## Inferring the orbital couplings behind an instability volcano

### The model and its force constants

Consider a model of the allyl radical whose two C–C bonds have lengths $r_1$ and $r_2$ and are exchanged by a mirror plane when $r_1=r_2$. The mean length $R=(r_1+r_2)/2$ labels the reference geometry, and $q=(r_1-r_2)/\sqrt2$ is the antisymmetric stretch. A force constant is the second derivative of an energy with respect to $q$ at $q=0$ and fixed $R$. The problem is to deduce, from Hartree–Fock and correlated force constants at a few values of $R$, how the two energies depend on an orbital rotation that breaks the mirror symmetry.

The model rests on three premises.

1. At $q=0$ the Hartree–Fock determinant is symmetry adapted. One eigenvector of its orbital Hessian is odd under the reflection and has an eigenvalue $\lambda(R)$ that passes through zero. The dimensionless rotation angle along this eigenvector is $\kappa$.
2. The other orbital rotations are fixed by their own Hartree–Fock conditions, and the correlation amplitudes by their own equations. These equations are nonsingular, so that the self-consistent-field energy $E_{\mathrm{SCF}}$ and the correlation energy $E_c$ are smooth functions of $q$ and $\kappa$, also at $\lambda=0$.
3. Apart from $\lambda$, the second-order coefficients of both energies are independent of $R$ over the range studied.

The reflection reverses both $q$ and $\kappa$ and leaves the energies unchanged, so terms of odd total degree vanish. Measured from their values at $q=\kappa=0$, the energies are, to second order,

$$E_{\mathrm{SCF}}=\tfrac12kq^2+bq\kappa+\tfrac12\lambda\kappa^2,\qquad E_c=\tfrac12k_cq^2+dq\kappa+\tfrac12c\kappa^2. \tag{1}$$

The orbitals make $E_{\mathrm{SCF}}$ stationary. The condition $bq+\lambda\kappa=0$ gives the orbital response

$$\kappa'\equiv\frac{\mathrm d\kappa}{\mathrm dq}=-\frac b\lambda. \tag{2}$$

We follow this solution, which passes through the symmetric determinant, on both sides of the instability: it is a minimum along $\kappa$ for $\lambda>0$ and a maximum for $\lambda<0$. At fixed $\lambda\ne0$, quartic terms added to Eq. (1) change $\kappa$ at order $q^3$ and the energies at order $q^4$, so they do not enter the force constants.

Substituting $\kappa=\kappa'q$ into $E_{\mathrm{SCF}}$ gives the Hartree–Fock force constant

$$H(\lambda)=k+2b\kappa'+\lambda\kappa'^2=k-\frac{b^2}{\lambda}. \tag{3}$$

The correlation energy adds $k_c+2d\kappa'+c\kappa'^2$, so the correlated force constant is

$$K(\lambda)=k+k_c-\frac{b^2+2bd}{\lambda}+\frac{c\,b^2}{\lambda^2}. \tag{4}$$

In Eq. (3) the square of the response is multiplied by $\lambda$, which cancels one power of the divergence. In the correlation energy it is multiplied by $c$, and a second-order pole survives. For $b\neq0$, $H$ diverges with opposite signs on the two sides of $\lambda=0$. If $c\ne0$ as well, $K$ diverges with the sign of $c$ on both sides. This same-sign divergence is the *instability volcano*.

With $x=1/\lambda$, Eqs. (3) and (4) become a straight line and a parabola,

$$H=k-Bx,\qquad K=A_0-A_1x+A_2x^2, \tag{5}$$

where $B=b^2$, $A_0=k+k_c$, $A_1=b^2+2bd$ and $A_2=cb^2$. Since $K-A_0=(A_2-A_1\lambda)/\lambda^2$, the second-order pole outweighs the first-order one for $|\lambda|<w$, where, for $A_1\neq0$,

$$w=\left|\frac{A_2}{A_1}\right|=\frac{|c|}{|1+2d/b|}. \tag{6}$$

Within this interval $K-A_0$ has the sign of $c$ on both sides. We take $w$ as the half-width of the volcano; at fixed $d/b$ it is proportional to $|c|$.

### The data

The following values are made for the exercise, in the form that a stability analysis and two force-constant calculations would yield at each geometry. Everything inferred from them is a property of the model. The eigenvalues are rounded to steps of $\Delta_\lambda=$ 0.01 eV and the force constants to steps of $\Delta_K=$ 0.1 eV/Å².

| Point $i$ | $R$ (Å) | $\lambda_i$ (eV) | $H_i$ (eV/Å²) | $K_i$ (eV/Å²) |
|---|---|---|---|---|
| 1 | 1.33 | 0.88 | 32.2 | 37.7 |
| 2 | 1.38 | 0.26 | 10.3 | 90.5 |
| 3 | 1.42 | −0.23 | 75.8 | 154.2 |
| 4 | 1.36 | 0.50 | 25.4 | 46.1 |
| 5 | 1.45 | −0.59 | 54.8 | 61.4 |

The unknowns are $k$, $b$, $k_c$, $d$ and $c$. Points 2 and 3 are the closest to the instability and lie on opposite sides of it. They carry the lowest and the highest value of $H$, but the two highest values of $K$. We determine the five unknowns from $H_2$, $H_3$, $K_1$, $K_2$ and $K_3$, and keep the other five force constants to test the result.

### Inversion

The line through the two Hartree–Fock values has

$$B=\frac{H_3-H_2}{x_2-x_3},\qquad k=H_2+Bx_2. \tag{7}$$

For the parabola, let $j$ and $l$ be the two indices other than $i$ in the set $\{1,2,3\}$, and put $P_i=(x_i-x_j)(x_i-x_l)$. Lagrange's interpolation formula reads $K=\sum_iK_i(x-x_j)(x-x_l)/P_i$. Collecting powers of $x$ gives

$$A_0=\sum_i\frac{x_jx_l}{P_i}K_i,\qquad A_1=\sum_i\frac{x_j+x_l}{P_i}K_i,\qquad A_2=\sum_i\frac{K_i}{P_i}. \tag{8}$$

The solution is unique because the three $x_i$ are distinct. The data yield $B=$ 7.99 eV²/Å², $A_0=$ 37.28 eV/Å², $A_1=$ 5.28 eV²/Å² and $A_2=$ 4.97 eV³/Å².

The correlated force constants, however many are supplied, fix no more than the three combinations $A_0$, $A_1$ and $A_2$. The Hartree–Fock values are needed to separate $c$ from $b^2$ and $k_c$ from $k$. One ambiguity remains: replacing $\kappa$ by $-\kappa$ reverses $b$ and $d$ together and changes no force constant. We adopt the convention $b>0$, so that

$$b=\sqrt B,\qquad k_c=A_0-k,\qquad d=\frac{A_1-B}{2\sqrt B},\qquad c=\frac{A_2}{B}. \tag{9}$$

### Propagation of the errors

We treat the rounding errors as independent and uniformly distributed over one step $\Delta$, and propagate them to first order. Each has variance $\Delta^{-1}\int_{-\Delta/2}^{\Delta/2}u^2\,\mathrm du=\Delta^2/12$. The standard deviations are then $\sigma_\lambda=$ 0.0029 eV for an eigenvalue and $\sigma_K=$ 0.029 eV/Å² for a force constant of either kind.

An error in $\lambda_i$ attaches a force constant to the wrong abscissa. Its effect is governed by the slopes

$$H_i'=\frac{B}{\lambda_i^2},\qquad K_i'=\frac{A_1}{\lambda_i^2}-\frac{2A_2}{\lambda_i^3}. \tag{10}$$

Collect the coefficients in $\mathbf p=(k,B,A_0,A_1,A_2)^{\mathsf T}$ and the fitted data in $\mathbf y=(H_2,H_3,K_1,K_2,K_3)^{\mathsf T}$. Equation (5) is then $\mathbf y=\mathsf X\mathbf p$, and its variation is $\delta\mathbf y=\mathsf X\,\delta\mathbf p+\mathsf G\,\delta\boldsymbol\lambda$, with $\boldsymbol\lambda=(\lambda_1,\lambda_2,\lambda_3)^{\mathsf T}$ and

$$\mathsf X=\begin{pmatrix}1&-x_2&0&0&0\\1&-x_3&0&0&0\\0&0&1&-x_1&x_1^2\\0&0&1&-x_2&x_2^2\\0&0&1&-x_3&x_3^2\end{pmatrix},\qquad \mathsf G=\begin{pmatrix}0&H_2'&0\\0&0&H_3'\\K_1'&0&0\\0&K_2'&0\\0&0&K_3'\end{pmatrix}.$$

Hence $\delta\mathbf p=\mathsf X^{-1}(\delta\mathbf y-\mathsf G\,\delta\boldsymbol\lambda)$. Averaging $\delta\mathbf p\,\delta\mathbf p^{\mathsf T}$ over the independent errors gives the covariance matrix

$$\mathsf C=\mathsf X^{-1}\left(\sigma_K^2\,\mathsf 1+\sigma_\lambda^2\,\mathsf G\mathsf G^{\mathsf T}\right)(\mathsf X^{-1})^{\mathsf T}. \tag{11}$$

The off-diagonal elements of $\mathsf G\mathsf G^{\mathsf T}$ express that $H_i$ and $K_i$ share one eigenvalue and therefore share its error. For the strength of the second-order pole, Eq. (11) reduces to

$$\sigma^2(A_2)=\sum_i\frac{\sigma_K^2+K_i'^2\sigma_\lambda^2}{P_i^2}. \tag{12}$$

The products $|K_i'|\sigma_\lambda$ are 0.022, 1.4 and 2.6 eV/Å² at points 1, 2 and 3. At the two inner points they exceed $\sigma_K$ more than tenfold, so the rounding of the eigenvalues dominates the error. We find $\sigma(A_2)=$ 0.087 eV³/Å². A model with $c=0$ requires $A_2=0$, which lies 57 standard deviations from the inferred value.

A derived quantity with variation $\delta f=\mathbf g^{\mathsf T}\delta\mathbf p$ has variance $\mathbf g^{\mathsf T}\mathsf C\,\mathbf g$. The vectors $\mathbf g$ follow from differentiating Eqs. (9) and (6):

$$\delta b=\frac{\delta B}{2b},\qquad \delta k_c=\delta A_0-\delta k,\qquad \delta d=\frac{\delta A_1}{2b}-\frac{A_1+B}{4b^3}\,\delta B,$$

$$\delta c=\frac{\delta A_2-c\,\delta B}{B},\qquad \frac{\delta w}{w}=\frac{\delta A_2}{A_2}-\frac{\delta A_1}{A_1}. \tag{13}$$

The solution of the inverse problem is therefore:

| Quantity | Value | Standard deviation | Unit |
|---|---|---|---|
| $k$ | 41.04 | 0.27 | eV/Å² |
| $b$ | 2.827 | 0.012 | eV/Å |
| $k_c$ | -3.76 | 0.15 | eV/Å² |
| $d$ | -0.48 | 0.06 | eV/Å |
| $c$ | 0.622 | 0.006 | eV |
| $w$ | 0.94 | 0.06 | eV |

The curvature $c$ is positive, so the volcano points upward. Of the five parameters, $d$ has the largest relative error, 13 percent, whereas that of $c$ is 0.92 percent.

The precision of $c$ owes much to a cancellation. An overestimate of $|\lambda_2|$ or $|\lambda_3|$ raises both the inferred $A_2$ and the inferred $B$, and the two changes partly cancel in their ratio. The correlation coefficient of $A_2$ and $B$ is 0.98. Dropping their covariance would give 0.012 eV for the standard deviation of $c$, in place of 0.006 eV.

### Test against the unused values

Equation (5) predicts the five force constants that were held back. The variance of a residual, datum minus prediction, has three independent parts. The first is $\mathbf g^{\mathsf T}\mathsf C\,\mathbf g$, with $\mathbf g^{\mathsf T}=(1,-x,0,0,0)$ for $H$ and $(0,0,1,-x,x^2)$ for $K$. The second is $\sigma_K^2$, from the datum itself. The third is $\sigma_\lambda^2$ times the squared slope from Eq. (10) at the test point. All entries below are in eV/Å².

| Datum | Given | Predicted | Residual | Standard deviation of residual |
|---|---|---|---|---|
| $H_1$ | 32.2 | 31.96 | 0.24 | 0.27 |
| $H_4$ | 25.4 | 25.06 | 0.34 | 0.30 |
| $H_5$ | 54.8 | 54.59 | 0.21 | 0.32 |
| $K_4$ | 46.1 | 46.60 | -0.50 | 0.40 |
| $K_5$ | 61.4 | 60.51 | 0.89 | 1.06 |

Each residual is smaller than twice its standard deviation. At this precision the data are consistent with a simple pole in $H$, a second-order pole in $K$, and coefficients independent of $R$.

The plot below shows the line $H$ and the parabola $K$ of Eq. (5) against $x=1/\lambda$, with the inferred coefficients, together with the five fitted values and the five held back, which also fall close to the curves. The instability is approached toward both ends of the axis, where $H$ runs in opposite directions while $K$ rises on both sides, forming the two flanks of the volcano.

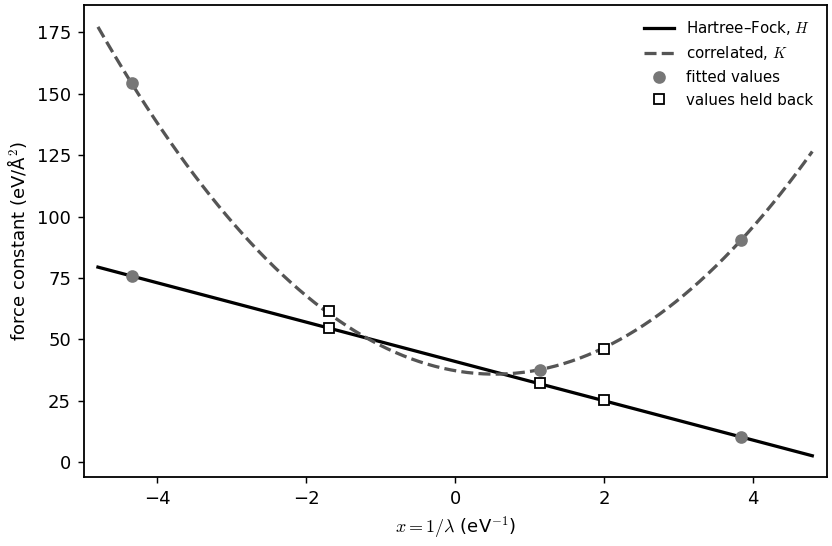

### Where to place the points

Moving toward the instability enlarges the signal as $\lambda^{-2}$, but enlarges the error transmitted from the eigenvalue as $|\lambda|^{-3}$. To find the best compromise, take two points at $\lambda=\pm\ell$ and a third in the limit $x\to0$, where $K=A_0$ and the slope vanishes. The denominators $P_i$ are $2/\ell^2$, $2/\ell^2$ and $-1/\ell^2$, and Eq. (12) becomes

$$\sigma^2(A_2)=\frac32\,\ell^4\sigma_K^2+\left(\frac{A_1^2}{2}+\frac{2A_2^2}{\ell^2}\right)\sigma_\lambda^2. \tag{14}$$

This variance grows without bound for both small and large $\ell$. Setting its derivative to zero gives

$$\ell_*=\left(\frac23\right)^{1/6}\left(\frac{|A_2|\,\sigma_\lambda}{\sigma_K}\right)^{1/3}, \tag{15}$$

or 0.74 eV for the inferred $A_2$. The magnitudes of $\lambda_1$, $\lambda_4$ and $\lambda_5$ are all closer to $\ell_*$ than those of $\lambda_2$ and $\lambda_3$. Applying Eqs. (8) and (12) to points 1, 4 and 5, with the slopes of the first fit, gives $A_2=$ 4.90 ± 0.06 eV³/Å², compared with 4.97 ± 0.09 eV³/Å² before. The three smallest correlated force constants in the table thus fix the strength of the pole more precisely than the set containing the two largest.

### The force constant with reoptimized orbitals

The inferred parameters also determine the force constant obtained when $\kappa$ makes the sum $E_{\mathrm{SCF}}+E_c$ of Eq. (1) stationary. The response is then $-(b+d)/(\lambda+c)$, and the steps that led to Eq. (3) give

$$K_{\mathrm{opt}}(\lambda)=k+k_c-\frac{(b+d)^2}{\lambda+c}. \tag{16}$$

This function has a simple pole at $\lambda=-c$ and is regular at $\lambda=0$. To relate it to Eq. (4), multiply $E_c$ by a parameter $t$ and expand:

$$k+tk_c-\frac{(b+td)^2}{\lambda+tc}=k-\frac{b^2}{\lambda}+t\left(k_c-\frac{2bd}{\lambda}+\frac{cb^2}{\lambda^2}\right)+O(t^2).$$

At $t=1$ the terms shown equal $K$. The second-order pole is therefore the first-order term in the displacement of a simple pole from $\lambda=0$ to $\lambda=-c$. The geometric series for $1/(\lambda+tc)$ diverges at $t=1$ when $|\lambda|<|c|$, and with the inferred $c$ this interval contains points 2 to 5.

At the Hartree–Fock instability itself, Eqs. (9) and (16) give

$$K_{\mathrm{opt}}(0)=A_0-\frac{(A_1+B)^2}{4A_2},\qquad \delta K_{\mathrm{opt}}(0)=\delta A_0-x_*\,\delta A_1+x_*^2\,\delta A_2-x_*\,\delta B, \tag{17}$$

where $x_*=(A_1+B)/(2A_2)$. The first three terms of the variation are the error of the fitted parabola at $x_*=$ 1.34 eV⁻¹. Of the three fitted points, the nearest to $x_*$ is $x_1=$ 1.14 eV⁻¹, where the error transmitted from the eigenvalue is smallest. Equation (11) yields

$K_{\mathrm{opt}}(0)=$ 28.42 ± 0.11 eV/Å².

Its standard deviation is smaller than that of $A_0$ alone, 0.41 eV/Å². At the geometry where both $H$ and $K$ diverge, the model with reoptimized orbitals has a finite, positive force constant for the antisymmetric stretch.